\section*{Zero-flux ignition at a hot bearing: kinetic parameters from threshold temperatures}

\textbf{Criterion.} A bearing surface at $T_s$ faces methane--air in an exhaust duct. A plane, stagnant layer of thickness $d$ separates it from gas at $T_0<T_s$. The coordinate $x$ runs from the surface into the gas, and the surface counts as igniting when its conductive flux $-\lambda T'(0)$ vanishes. Then
\begin{equation}
\frac{\lambda (T_s-T_0)^2}{2d^2}=Q\,w(T_s)\,\frac{R_gT_s^2}{E},\qquad w(T)=k\,e^{-E/(R_gT)} .
\label{crit}
\end{equation}
Here $w$ is the molar rate per volume and $Q$ the heat released per mole. The premises are steady conduction, constant $\lambda$, $Q$ and $k$, unchanged composition, and the leading order in small $\varepsilon=R_gT_s/E$ at fixed $T_0/T_s$.

\textbf{Problem.} The threshold readings below were made for this exercise and rounded to the nearest 5 K. The gas is at $T_0=$ 300 K, taken as exact.

\begin{center}
\begin{tabular}{lcccc}
$d_i$ (mm) & 1.0 & 2.0 & 3.0 & 4.0\\
$T_i$ (K) & 1410 & 1300 & 1245 & 1205
\end{tabular}
\end{center}

Each $T_i$ has an independent standard error $u_T=$ 5 K. All $d_i$ share one relative scale error, of standard size $u_d=$ 2\%. Find $E$ and $\Gamma=Qk/\lambda$ with their standard errors.

\textbf{Answer.} With $\ell_0=1$ mm, put
\begin{equation}
x_i=\frac1{T_i},\qquad
y_i=\ln\frac{\ell_0^2(T_i-T_0)^2}{2d_i^2T_i^2},\qquad
b=\frac{E}{R_g},\qquad a=\ln\frac{\Gamma\ell_0^2}{b}.
\end{equation}
The criterion becomes the line $y=a-bx$. With bars for means over the $n=4$ readings, its unweighted least-squares fit is
\begin{equation}
b=-\frac1S\sum_i(x_i-\bar x)y_i,\qquad S=\sum_i(x_i-\bar x)^2,\qquad a=\bar y+b\bar x .
\label{fit}
\end{equation}
It gives $E=$ 198 kJ/mol with standard error 6.2 kJ/mol. It also gives $\ln(\Gamma\ell_0^2/\mathrm{K})=$ 25.8 with standard error 0.61, so $\Gamma$ is 1.7 × 10¹¹ K/mm$^2$, and one standard error multiplies or divides it by 1.8. The data fix $\Gamma$ but not $Q$, $k$ and $\lambda$ separately, because these enter through $\Gamma$ alone.

The logarithm $y$ is plotted against the inverse threshold temperature for the four readings and for the fitted line, with $T_0=$ 300 K and $\ell_0=1$ mm. The readings lie close to the line, whose slope gives $E$; the largest departure in $y$ is 0.023.

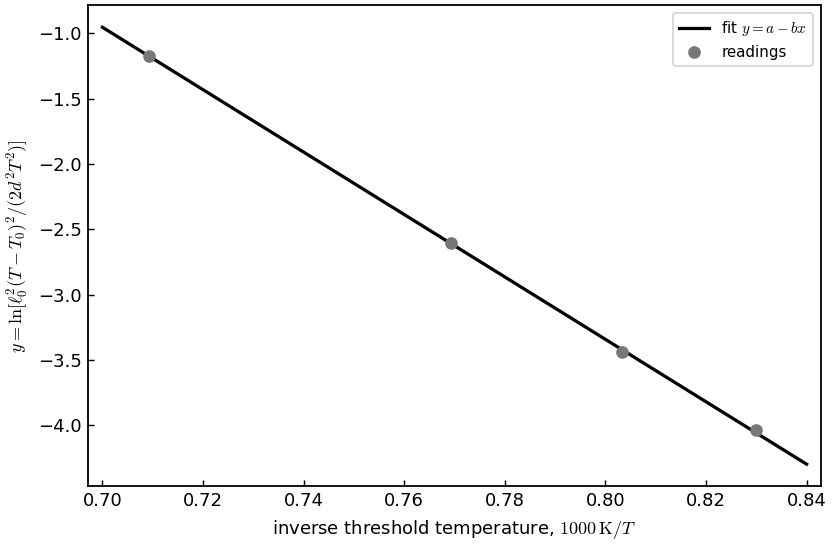

\textbf{Proof of the criterion.} Let $\Delta=R_gT_s^2/E$ and $\theta=(T_s-T)/\Delta$. Then
\begin{equation}
\frac{w(T)}{w(T_s)}=\exp\!\left(-\frac{\theta}{1-\varepsilon\theta}\right).
\end{equation}
This ratio tends to $e^{-\theta}$ at fixed $\theta$ as $\varepsilon\to0$, and it never exceeds $e^{-\theta}$, so the colder gas does not alter the leading order. The heat balance $\lambda T''+Qw(T_s)e^{-\theta}=0$ with $T(0)=T_s$ and $T'(0)=0$ has the solution
\begin{equation}
T=T_s-2\Delta\ln\cosh\frac{x}{\ell},\qquad \ell^2=\frac{2\lambda\Delta}{Qw(T_s)} .
\end{equation}
The condition $T(d)=T_0$ requires $(T_s-T_0)/\Delta=2\ln\cosh(d/\ell)$. Since $e^z/2\le\cosh z\le e^z$ for $z\ge0$,
\begin{equation}
\frac{2d}{\ell}-2\ln2\le\frac{T_s-T_0}{\Delta}\le\frac{2d}{\ell}.
\end{equation}
The middle term equals $(1-T_0/T_s)/\varepsilon$ and grows without bound as $\varepsilon\to0$. To leading order it is therefore $2d/\ell$. Squaring and inserting $\ell^2$ yields \eqref{crit}.

\textbf{Layer thickness.} Taking the logarithm of \eqref{crit} and differentiating gives
\begin{equation}
2\,\frac{d\ln d}{dT_s}=-g(T_s),\qquad g(T)=\frac{b}{T^2}-\frac{2T_0}{T(T-T_0)} .
\end{equation}
Thinner layers demand hotter surfaces where $g>0$, that is, where $b(1-T_0/T_s)>2T_0$. With the fitted $b$ this holds at the coldest reading. It then holds at every higher temperature, because the left side rises with $T_s$.

\textbf{Proof of the errors.} Let $r_i=y_i-a+bx_i$ be the residuals. Differentiating $bS=-\sum_i(x_i-\bar x)y_i$ and using $y_i-\bar y=-b(x_i-\bar x)+r_i$ gives
\begin{equation}
S\,db=-\sum_i(x_i-\bar x)(dy_i+b\,dx_i)-\sum_i r_i\,dx_i .
\end{equation}
An error $dT_i$ produces $dx_i=-dT_i/T_i^2$ and $dy_i+b\,dx_i=-g_i\,dT_i$, where $g_i=g(T_i)$. Hence
\begin{equation}
s_i=\frac{\partial b}{\partial T_i}=\frac1S\left[(x_i-\bar x)g_i+\frac{r_i}{T_i^2}\right].
\end{equation}
Since $\ln(\Gamma\ell_0^2/\mathrm K)=\bar y+b\bar x+\ln(b/\mathrm K)$,
\begin{equation}
p_i=\frac{\partial\ln\Gamma}{\partial T_i}=-\frac{g_i}{n}+\left(\bar x+\frac1b\right)s_i .
\end{equation}
A common factor $1+\eta$ on all $d_i$ shifts every $y_i$ by $-2\eta$ to first order. It leaves $b$ unchanged and shifts $\ln\Gamma$ by $-2\eta$. For independent errors, to first order,
\begin{equation}
u_E^2=R_g^2u_T^2\sum_i s_i^2,\qquad
u_{\ln\Gamma}^2=u_T^2\sum_i p_i^2+4u_d^2 .
\end{equation}
The two results share the temperature errors, and their correlation coefficient is
\begin{equation}
\rho=\frac{R_gu_T^2\sum_i s_ip_i}{u_E\,u_{\ln\Gamma}} .
\end{equation}
Here $\rho=$ 0.996, so a threshold predicted from $E$ and $\Gamma$ needs their covariance as well as their separate errors.